# Thin layer of SF₆ above a warm surface: where does the factor 2 come from?

**Question.** For an emission account I need the drop in outgoing infrared flux caused by a thin layer of $\mathrm{SF_6}$. The layer is isothermal at $T_a$, the surface below it is black at $T_s$, and nothing else absorbs. I was given

$$\Delta F = 2N\int \sigma(\nu)\,\pi\,[B_\nu(T_s)-B_\nu(T_a)]\,d\nu ,$$

with $N$ the vertical column density. But Beer–Lambert along the vertical gives me an absorbed fraction $N\sigma$, not $2N\sigma$. Where does the 2 come from, why does a difference of Planck functions appear, and what does the formula give for a band near 948 cm⁻¹?

---

**Answer.** The 2 is the flux-weighted mean path through the layer, in units of the vertical path. The difference of Planck functions appears because the layer replaces part of the surface's radiation by its own. Here is the full derivation, with a bound on the error of the thin-layer formula.

## Premises and conventions

- $\nu$ is the wavenumber, $1/\lambda$. The Planck radiance per unit wavenumber is
$$B_\nu(T)=\frac{2hc^2\nu^3}{e^{hc\nu/k_BT}-1}.$$
- The layer is plane, horizontally uniform and isothermal at $T_a$. It is in local thermodynamic equilibrium, does not scatter and does not refract.
- $\sigma(\nu)$ is the net absorption cross section per molecule, that is, absorption minus stimulated emission. It has the same value throughout the layer. With number density $n(z)$, the column density is $N=\int n\,dz$ and the vertical optical depth is $\tau(\nu)=N\sigma(\nu)$.
- The surface is black at $T_s$. It therefore emits the radiance $B_\nu(T_s)$ in every upward direction and reflects nothing.
- "Instantaneous" means that $T_s$ and $T_a$ are held fixed when the gas is added.
- $\Delta F$ is the upward flux without the gas minus the upward flux at the top of the layer with the gas. A positive $\Delta F$ is a reduction.

I write $B_s=B_\nu(T_s)$ and $B_a=B_\nu(T_a)$.

## Step 1: one slanted ray

Take an upward ray at angle $\theta$ to the vertical and set $\mu=\cos\theta$, so $0<\mu\le 1$. While the ray rises by $dz$, it covers the path $dz/\mu$. On that path it loses $n\sigma I\,dz/\mu$ by absorption. By Kirchhoff's law, which holds in local thermodynamic equilibrium, it gains $n\sigma B_a\,dz/\mu$ by emission.

Let $t(z)=\sigma\int_0^z n\,dz'$ be the optical depth counted upward from the surface. It runs from 0 to $\tau$. Then

$$\mu\frac{dI}{dt}=B_a-I .$$

Divide by $\mu$ and multiply by $e^{t/\mu}$. The terms with $I$ combine into one derivative:

$$\frac{d}{dt}\left(I\,e^{t/\mu}\right)=\frac{B_a}{\mu}\,e^{t/\mu}.$$

At the bottom $I=B_s$. The layer's downward emission does not change this value, because the surface reflects nothing and its temperature is fixed. Integration from 0 to $\tau$ gives

$$I(\tau)\,e^{\tau/\mu}-B_s=B_a\left(e^{\tau/\mu}-1\right),$$

and hence

$$I(\tau)=B_s\,e^{-\tau/\mu}+B_a\left(1-e^{-\tau/\mu}\right).$$

Without the gas, the same ray carries $B_s$. Its radiance is therefore reduced by

$$B_s-I(\tau)=(B_s-B_a)\left(1-e^{-\tau/\mu}\right).$$

This is where the difference comes from: the layer removes a fraction of $B_s$ and puts the same fraction of $B_a$ in its place.

## Step 2: from radiance to flux

The flux through a horizontal plane weights each radiance with $\mu$. With $d\Omega=2\pi\,d\mu$ after integration over azimuth, the spectral flux reduction is

$$\Delta F_\nu=2\pi\int_0^1\mu\,(B_s-B_a)\left(1-e^{-\tau/\mu}\right)d\mu=\pi(B_s-B_a)\,A(\tau),$$

where

$$A(\tau)=2\int_0^1\mu\left(1-e^{-\tau/\mu}\right)d\mu .$$

$A$ is the fraction of an isotropic upward flux that the layer absorbs. As a check, replacing the bracket by 1 gives $A=1$, which corresponds to an opaque layer and the flux change $\pi(B_s-B_a)$.

So far $\tau$ can have any size.

## Step 3: the thin limit

It is tempting to expand $e^{-\tau/\mu}$ in powers of $\tau$. However, $\tau/\mu$ is not small for grazing rays, however small $\tau$ is. Two inequalities settle the matter.

For $s\ge0$ we have $1-s\le e^{-s}\le1$. Integrating from 0 to $y\ge0$ gives

$$y-\frac{y^2}{2}\;\le\;1-e^{-y}\;\le\;y .$$

Also $1-e^{-y}\ge0$. Together these yield

$$0\le y-\left(1-e^{-y}\right)\le\min\left(y,\frac{y^2}{2}\right).$$

Put $y=\tau/\mu$, multiply by $2\mu$ and integrate over $\mu$. The leading term is

$$2\int_0^1\mu\,\frac{\tau}{\mu}\,d\mu=2\tau .$$

For the remainder, take $0<\tau\le2$ and split the integral at $\mu=\tau/2$, where the two bounds are equal:

$$0\le2\tau-A(\tau)\le2\int_0^{\tau/2}\tau\,d\mu+\int_{\tau/2}^1\frac{\tau^2}{\mu}\,d\mu=\tau^2\left(1+\ln\frac{2}{\tau}\right).$$

Divided by $2\tau$, this says that the relative excess of $2\tau$ over $A$, measured against $2\tau$, is at most

$$\varepsilon(\tau)=\frac{\tau}{2}\left(1+\ln\frac{2}{\tau}\right).$$

Since $\varepsilon\to0$ as $\tau\to0$, the limit is

$$A(\tau)\simeq2\tau=2N\sigma .$$

**The factor 2 in words.** A ray at $\mu$ has a path longer than the vertical one by $1/\mu$. Its share in the flux carries the normalised weight $2\mu\,d\mu$. The mean of $1/\mu$ with this weight is $\int_0^1 2\mu\,(1/\mu)\,d\mu=2$. Your Beer–Lambert fraction $N\sigma$ belongs to a vertical beam, while the surface radiates into the whole hemisphere.

The plot below shows the absorbed fraction divided by $\tau$, for the isotropic upward flux and for a vertical beam. Towards small $\tau$ the flux curve approaches 2 and the beam curve approaches 1. With growing $\tau$ the flux curve falls below the thin-layer value, and the two curves finally merge because both fractions approach 1.

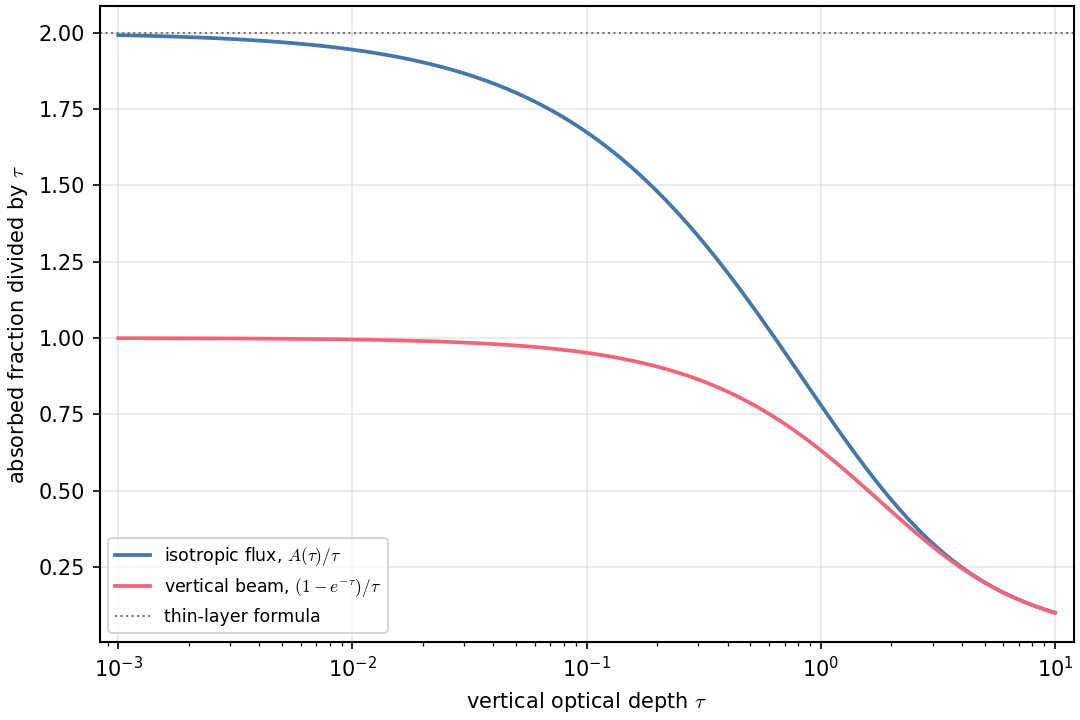

**A second route to the same 2.** A thin layer emits $N\sigma B_a$ per unit horizontal area and per unit solid angle, equally in all directions. The upward hemisphere has the solid angle $2\pi$, so the upward emission is $2\pi N\sigma B_a=2N\sigma\cdot\pi B_a$.

## Step 4: sum over the band

Insert $A\simeq2N\sigma$ into $\Delta F_\nu$ and integrate over wavenumber:

$$\boxed{\;\Delta F=2N\int\sigma(\nu)\,\pi\,[B_\nu(T_s)-B_\nu(T_a)]\,d\nu\;}$$

**Sign.** At fixed $\nu$, a higher $T$ lowers $e^{hc\nu/k_BT}$ and so raises $B_\nu$. Hence $\Delta F>0$ for $T_a<T_s$, $\Delta F=0$ for $T_a=T_s$, and $\Delta F<0$ for a layer warmer than the surface.

**Error for the whole band.** Let $T_a<T_s$ and let the largest optical depth in the band be $\tau_{\max}\le2$. The derivative of $\varepsilon$ is $\tfrac12\ln(2/\tau)\ge0$, so $\varepsilon(\tau)\le\varepsilon(\tau_{\max})$ throughout the band. The factor $B_s-B_a$ is positive at every $\nu$. The boxed formula therefore overestimates the flux reduction of Step 2 by at most the fraction $\varepsilon(\tau_{\max})$ of its own value.

**Per emitted mass.** Spread a mass $m$ of gas with molecular mass $M$ uniformly over an area $\mathcal A$. Then $N=m/(M\mathcal A)$, and the total power reduction $P=\mathcal A\,\Delta F$ satisfies

$$\frac{P}{m}=\frac{\Delta F}{NM}=\frac{2}{M}\int\sigma(\nu)\,\pi\,[B_\nu(T_s)-B_\nu(T_a)]\,d\nu .$$

The area has dropped out. In the thin limit, with fixed temperatures and cross section, each kilogram counts equally however widely it is spread.

## Numerical illustration: a model band at 948 cm⁻¹

Take a surface at 288 K, a layer at 220 K and a column density of 2 × 10¹⁴ cm⁻². For the $\mathrm{SF_6}$ band I use a Gaussian model centred at $\nu_0=$ 948 cm⁻¹:

$$\sigma(\nu)=\frac{S}{w\sqrt{2\pi}}\,e^{-x^2/2},\qquad x=\frac{\nu-\nu_0}{w}.$$

The integrated strength $S=$ 2 × 10⁻¹⁶ cm per molecule and the width parameter $w=$ 5 cm⁻¹ are assumed values. The fluxes below are therefore results for this model band.

**Is the layer thin?** The largest optical depth lies at the band centre:

$$\tau_{\max}=\frac{NS}{w\sqrt{2\pi}} .$$

Its value is 0.00319. The bound $\varepsilon(\tau_{\max})$ is then 1.2 percent.

**The integral.** With $\nu=\nu_0+wx$, the boxed formula becomes

$$\Delta F=2NS\int\frac{e^{-x^2/2}}{\sqrt{2\pi}}\;\pi\,[B_\nu(T_s)-B_\nu(T_a)]\,dx .$$

I integrate over $|x|\le6$, which leaves out a fraction 2.0 × 10⁻⁹ of the band strength. The result is

**ΔF = 0.0174 W m⁻².**

**Check by hand.** At the band centre, $\pi(B_s-B_a)$ is 0.217 W m⁻² per cm⁻¹. The factor $2NS$ is 0.0800 cm⁻¹. Their product is 0.0174 W m⁻², which differs from the integral by a fraction 2.4 × 10⁻⁵.

**Check against Step 2.** Using $A(\tau)$ itself instead of $2\tau$, with the same band and the same range of $x$, gives 0.0173 W m⁻². The thin-layer value is higher, and the difference is 0.78 percent of it, within the bound.

**Per kilogram.** With the molecular mass $M=$ 146.06 amu, the model gives $P/m=$ 3.58 × 10⁴ W per kilogram of gas in the layer.